Rovibrational frame transformation for the nd and nf series of NO

Result

I work with a model of the nd and nf Rydberg series of NO that converge to NO⁺. The core is held in one electronic Σ⁺ state with zero spin, and the spin of the outer electron is left out. J is therefore the total angular momentum without spin, j is the rotational quantum number of the core, v its vibrational quantum number, and l the orbital quantum number of the outer electron. R is the internuclear distance, R̂ the direction of the axis, and Λ the projection of l on R̂.

The short-range reaction matrix between laboratory channels vjl and v'j'l' is

K^J(vjl, v'j'l') = Σ_Λ U(jl,Λ) ⟨v| K^Λ_ll'(R) |v'⟩ U(j'l',Λ)   (1)

U(jl,Λ) = √[(2j+1)/(2J+1)] ⟨j 0, l Λ | J Λ⟩   (2)

K^Λ_ll'(R) belongs to an electron that scatters from nuclei at rest. Equation (1) holds for matching at a radius r₀ inside which the rotational and vibrational Hamiltonian of the core, h, may be dropped. I put a measure on this premise after the derivations.

Conventions

The radial functions f_l (regular) and g_l (irregular) are real Coulomb functions at one common electron energy. They are normalised so that

w = (df_l/dr) g_l − f_l (dg_l/dr)   (3)

is the same positive number for every l. At large phase they behave as sine and cosine. A set of solutions has the radial form F = f + gK, so an uncoupled channel with quantum defect μ has K = tan πμ. Clebsch-Gordan coefficients carry Condon-Shortley phases. The electron mass is m. Vibrational functions χ_v(R) are real, orthonormal under dR and taken as independent of j.

First derivation: project the wave function

Step 1. The laboratory channel function couples j and l to J, M:

Φ_jl = Σ ⟨j m_j, l m | J M⟩ Y_jm_j(R̂) Y_lm(r̂), summed over m_j and m.

I refer the electron to axes that have their z direction along R̂. With Euler angles (φ, θ, 0), where θ and φ are the polar angles of R̂,

Y_lm(r̂) = Σ_Λ D^l*_mΛ Y_lΛ(r̂'),   Y_jm_j(R̂) = √[(2j+1)/4π] D^j*_m_j0.

Here r̂' is the electron direction in the body frame. The product of two rotation matrices expands as

D^j*_m_j0 D^l*_mΛ = Σ_J' ⟨j m_j, l m | J' M'⟩ ⟨j 0, l Λ | J' Λ⟩ D^J'*_M'Λ, with M' = m_j + m.

I insert this in Φ_jl and sum over m_j and m. Orthogonality of the first Clebsch-Gordan coefficient selects J' = J, which leaves

Φ_jl = Σ_Λ √[(2j+1)/4π] ⟨j 0, l Λ | J Λ⟩ D^J*_MΛ Y_lΛ(r̂').

The integral of |D^J_MΛ|² over θ and φ is 4π/(2J+1). The normalised body-frame functions are therefore

X_lΛ = √[(2J+1)/4π] D^J*_MΛ Y_lΛ(r̂'),

and the expansion reads Φ_jl = Σ_Λ U(jl,Λ) X_lΛ with U from (2).

Step 2. For fixed J and l, both the Φ_jl and the X_lΛ are orthonormal. The values of j run from |J−l| to J+l, and those of Λ from −min(J,l) to min(J,l). Each list has 2 min(J,l) + 1 members, so U is a square real matrix with orthonormal rows. It is orthogonal.

Step 3. Inside r₀ I drop h. The remaining Hamiltonian contains R and R̂ as parameters and no derivative with respect to them. At fixed nuclei, Λ is conserved because the field is axially symmetric. The solution labelled l'Λ has at r₀ the form

ψ_l'Λ = (1/r) Σ_l Y_lΛ(r̂') [f_l δ_ll' + g_l K^Λ_ll'(R)].   (4)

Its value and radial slope at r₀ are both given by (4). A product of ψ_l'Λ with any function of R and R̂ still solves the inner equation, because nothing in that equation differentiates the factor.

Step 4. I use this freedom to build a solution with a pure f part in channel v'j'l':

Ψ = χ_v'(R) Σ_Λ U(j'l',Λ) √[(2J+1)/4π] D^J*_MΛ ψ_l'Λ.

Inserting (4) turns the angular factors into X_lΛ. I then project rΨ on χ_v Φ_jl. The f part gives

f_l δ_ll' δ_vv' Σ_Λ U(jl,Λ) U(j'l',Λ) = f_l δ_vv' δ_jj' δ_ll',

by the row orthogonality of step 2. The g part gives

g_l Σ_Λ U(jl,Λ) ⟨v| K^Λ_ll'(R) |v'⟩ U(j'l',Λ).

The factor of g_l, with the f part equal to the unit matrix, is by definition K^J(vjl, v'j'l'). This is (1).

Second derivation: ladder operators and coupled equations

This time I use no rotation matrices and no body-frame wave function. I find U from an operator identity and K from a differential equation in the laboratory channels.

Step 1. The core rotation is N = J − l. For a Σ core, N has no component along R̂, so J and l have the same projection Λ. I take components along the body axes. There the components of J obey commutation relations with the opposite sign, [J_x, J_y] = −iħJ_z, while those of l obey the usual ones and commute with those of J. The vector P = −J then obeys the usual relations, since [P_x, P_y] = −iħJ_z = iħP_z. Hence

−N = P + l

is an ordinary sum of two commuting angular momenta. The parts have quantum numbers J and l and projections −Λ and Λ. The sum has quantum number j and projection 0.

Step 2. The states of definite j are the coupled states of this sum, with amplitudes ⟨J −Λ, l Λ | j 0⟩. In units of ħ² the matrix of N² in the Λ basis has the diagonal J(J+1) + l(l+1) − 2Λ². Between Λ and Λ+1 it has the element

√{[J(J+1) − Λ(Λ+1)] [l(l+1) − Λ(Λ+1)]}.

For J = 1 and l = 3 the diagonal is 12, 14, 12 and both off-diagonal elements are √24. The eigenvalues are 6, 12 and 20, which are j(j+1) for j = 2, 3, 4.

Step 3. A permutation symmetry of the Clebsch-Gordan coefficients gives

⟨J −Λ, l Λ | j 0⟩ = (−1)^(l+Λ) √[(2j+1)/(2J+1)] ⟨j 0, l Λ | J Λ⟩.

The factor (−1)^Λ is absorbed in the sign of the rotational body state, which does not depend on l, and cancels from K because K is diagonal in Λ. The factor (−1)^l is absorbed in the sign of the laboratory channel state. What remains is U of (2). It is orthogonal because it connects two orthonormal sets.

Step 4. I let the short-range interaction V be a real local potential that vanishes for r < r_i, with r_i > 0, and set 𝒰 = 2(m/ħ²)V. In the laboratory channels 𝒰 is a matrix. With h dropped, every channel has the same electron energy, so f and g are diagonal matrices that depend on l alone. I write the radial solution as F = fA + gB with the side condition f dA/dr + g dB/dr = 0. The radial equation then becomes

(df/dr)(dA/dr) + (dg/dr)(dB/dr) = 𝒰F.

Solving the two linear conditions with (3) gives

dA/dr = (1/w) g 𝒰 (fA + gB),   dB/dr = −(1/w) f 𝒰 (fA + gB),   (5)

with A = 1 and B = 0 at r_i. Wherever A(r₀) has an inverse, K = B A⁻¹ at r₀.

Step 5. Let T be the transformation from (R, l, Λ) to (v, j, l), with elements χ_v(R) U(jl,Λ). With a complete set of χ_v it is orthogonal. The potential at fixed nuclei is diagonal in R and Λ, so 𝒰(lab) = T 𝒰^Λ(R) Tᵀ. Because T does not mix different l, it commutes with f and g.

Step 6. Let A^Λ(R) and B^Λ(R) solve (5) at fixed nuclei. I multiply their equations by T from the left and Tᵀ from the right. The matrices T A^Λ(R) Tᵀ and T B^Λ(R) Tᵀ then satisfy (5) in the laboratory channels, with the same starting values 1 and 0. A linear system with given starting values has one solution, so these are the laboratory A and B. Therefore

K^J = T B^Λ(R) [A^Λ(R)]⁻¹ Tᵀ = T K^Λ(R) Tᵀ.

Written out in elements, with the integral over R expressed as ⟨v|…|v'⟩, this is (1).

Check with d-f coupling

I test signs and factors on a potential proportional to cos γ, where γ is the angle between r̂ and R̂. At fixed nuclei it couples d and f waves with

⟨2Λ| cos γ |3Λ⟩ = √[(9 − Λ²)/35].

In the laboratory channels, recoupling gives for a Legendre polynomial P_λ(cos γ)

⟨(jl)J| P_λ |(j'l')J⟩ = (−1)^(J+j+j') √[(2j+1)(2j'+1)(2l+1)(2l'+1)] × (j λ j'; 0 0 0) (l λ l'; 0 0 0) {j l J; l' j' λ},

with 3j symbols in round brackets and a 6j symbol in braces. For λ = 1, J = 1 and the channels j = 1, l = 2 and j' = 2, l' = 3, this is −0.490. The sum Σ_Λ U(jl,Λ) √[(9 − Λ²)/35] U(j'l',Λ) is −0.490.

Next I solve a scattering problem with l restricted to 2 and 3. Between these partial waves the model has 𝒰 = (1/a₀) cos γ δ(r − r₀), with a₀ the Bohr radius and an assumed r₀ = 3.5 Å. I measure r in a₀. If C is the matrix of cos γ within l = 2 and 3, then (5) across the shell gives K = −(1/w) f C (f + gK), because F is continuous there. Hence

K = −(w + f C g)⁻¹ f C f.

For the radial functions I take the Coulomb pair at zero energy, with x = r/a₀:

f_l = √x J_(2l+1)(√(8x)),   g_l = −√x Y_(2l+1)(√(8x)),   w = 1/π,

where J and Y with this index are Bessel functions. With l restricted to 2 and 3, the channels (j,l) = (1,2), (3,2), (2,3), (4,3) form a closed set for total angular momentum 1. I solve it once with the recoupled laboratory matrix, and once at fixed nuclei followed by (1). The element between (1,2) and (2,3) is 0.610 by the first way and 0.610 by the second.

When h may be dropped

Let F solve the inner equation with h dropped, d²F/dr² = QF, with Q real and symmetric. Let F̃ solve it with h kept, d²F̃/dr² = (Q + D)F̃, where D = 2mh/ħ² and h is counted from the common reference energy. Then

d/dr [Fᵀ dF̃/dr − (dFᵀ/dr) F̃] = Fᵀ D F̃.

I normalise both solutions at r₀ to the same pair, F = f + gK and F̃ = f + gK̃ in value and slope. The bracket at r₀ equals −w(K̃ − Kᵀ), and at the origin it vanishes for regular solutions. Setting D = 0 shows K = Kᵀ. The change of K caused by h is therefore

K̃ − K = −(1/w) ∫₀^r₀ Fᵀ D F̃ dr.   (6)

The premise of (1) is that this matrix is small against the elements of K that I want to use. The test also works where the centrifugal barrier makes the radial motion classically forbidden.

In a classically allowed region the WKB form is f = √(w/k) sin(phase), with local wave number k and speed u = ħk/m. The average of f² over an oscillation is w/(2k). For weak K and a core spacing ΔE, (6) then has the size (ΔE/ħ) ∫dr/u, which is the spacing times the transit time, divided by ħ. For a nearly constant speed and kinetic energy E_k = mu²/2 this equals k r₀ ΔE/(2E_k). The ratio ΔE/E_k must therefore be small against 2|K|/(k r₀), where K is the element to be used.

The nf and nd channels for J = 1

Reversing Λ multiplies U(jl,Λ) by (−1)^(j+l−J). Reflection symmetry at fixed nuclei gives equal K for Λ and −Λ. The sum in (1) therefore vanishes unless j+l and j'+l' are both even or both odd, which is conservation of parity.

I leave out d-f mixing from here on and write K_Σ and K_Π for Λ = 0 and |Λ| = 1. For nf with J = 1, the channels j = 2 and j = 4 mix:

K(2,2) = (3K_Σ + 4K_Π)/7,
K(4,4) = (4K_Σ + 3K_Π)/7,
K(2,4) = −(√12/7)(K_Σ − K_Π).

For nd with J = 1, the channels j = 1 and j = 3 mix, with the K_Σ and K_Π of the d wave:

K(1,1) = (2K_Σ + 3K_Π)/5,
K(3,3) = (3K_Σ + 2K_Π)/5,
K(1,3) = −(√6/5)(K_Σ − K_Π).

The rotational coupling is thus proportional to the difference between the two fixed-nuclei values.

Vibrational coupling comes from the dependence on R. Take a harmonic core with dimensionless displacement q, and K_Σ = k_Σ + a_Σ q, K_Π = k_Π + a_Π q. Since ⟨0|q|1⟩ = 1/√2, the nf element between v = 0, j = 2 and v' = 1, j' = 4 is −(√6/7)(a_Σ − a_Π). The constants k_Σ and k_Π drop out because χ₀ and χ₁ are orthogonal.

Now a numerical model of the nf levels. I assume quantum defects μ_Σ = 0.02 and μ_Π = 0.01 that do not depend on R or energy, and a rotational constant B = 2 cm⁻¹. The vibrational state then stays fixed, and the thresholds j = 2 and j = 4 lie 14B apart. The matrix elements are K(2,2) = 0.0449, K(4,4) = 0.0494 and K(2,4) = −0.0156.

Outside r₀ each channel has its own energy below threshold, Ry/ν_j², where Ry is the Rydberg energy. I choose the pair f, g so that the decaying solution in a channel is f cos πν_j − g sin πν_j. A combination (f + gK)c decays in both channels if Kc = −tan(πν)c, with tan(πν) diagonal. The levels follow from

det[K + tan(πν)] = 0,   1/ν₄² = 1/ν₂² + 14B/Ry,

with B here expressed as an energy. Near n = 10 the two roots are ν₂ = 9.98553 and ν₂ = 10.1139. The levels are 27.766 cm⁻¹ apart. With K(2,4) set to zero the distance is 27.685 cm⁻¹, so the coupling pushes this pair apart by 0.081 cm⁻¹.

For B → 0 both channels share one ν, and the condition asks for the eigenvalues of K. These are K_Σ and K_Π, so the levels become ν = n − μ_Σ and ν = n − μ_Π. The same matrix thus contains the limit in which Λ labels the levels.

The two coupled levels stay apart at every B, whereas those computed with K(2,4) = 0 cross at B = 0.022 cm⁻¹. The plot shows ν₂ for the nf pair near n = 10 as B is varied below the model value of 2 cm⁻¹, with μ_Σ = 0.02 and μ_Π = 0.01 held fixed. From n − μ_Σ and n − μ_Π at B = 0, the lower and upper levels move towards the uncoupled j = 2 and j = 4 levels, so that j takes over from Λ as the label.

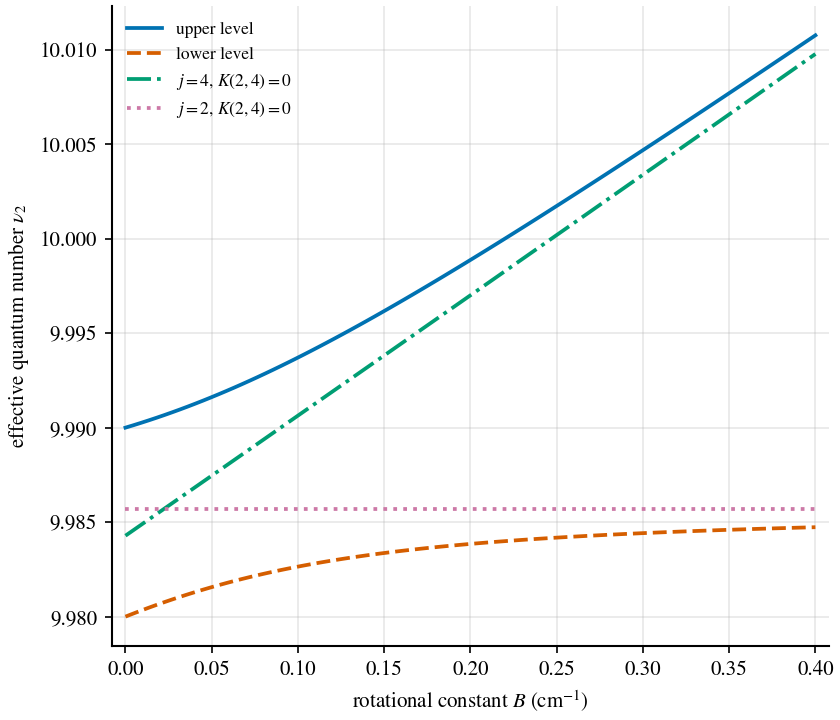

Finally I apply (6) to this model, counting h from the j = 2 threshold. To leading order in D and in the interaction I replace F and F̃ by the zero-energy f₃, with the r₀ assumed above. The j = 4 diagonal element of K changes by −4.36 × 10⁻⁴. Its magnitude is less than a tenth of that of K(2,4), so dropping the core rotation inside r₀ meets the premise at that level.

What each route assumes

Both routes assume one electronic Σ state of the core, no spin coupling, vibrational functions independent of j, and an inner region in which h is dropped. Both use one pair f, g per l at a common energy. For the use of K outside r₀, I also assume that the remaining interaction there is the Coulomb field, with no coupling between channels.

The first route assumes that the fixed-nuclei solutions take the form (4) at r₀. It does not ask how the electron moves inside, so exchange with the core electrons may be part of K^Λ(R). It needs the fixed-nuclei equation to contain no derivative with respect to R or R̂. Each element of (1) follows by projection on one χ_v, without a sum over intermediate vibrational states.

The second route assumes a real local potential that vanishes inside r_i, and an invertible A(r₀). It also needs a complete vibrational set, since the laboratory equations pass through all intermediate v before K is formed. In return it shows that solving the coupled laboratory equations with h dropped gives the same K as solving at fixed nuclei and transforming once at r₀.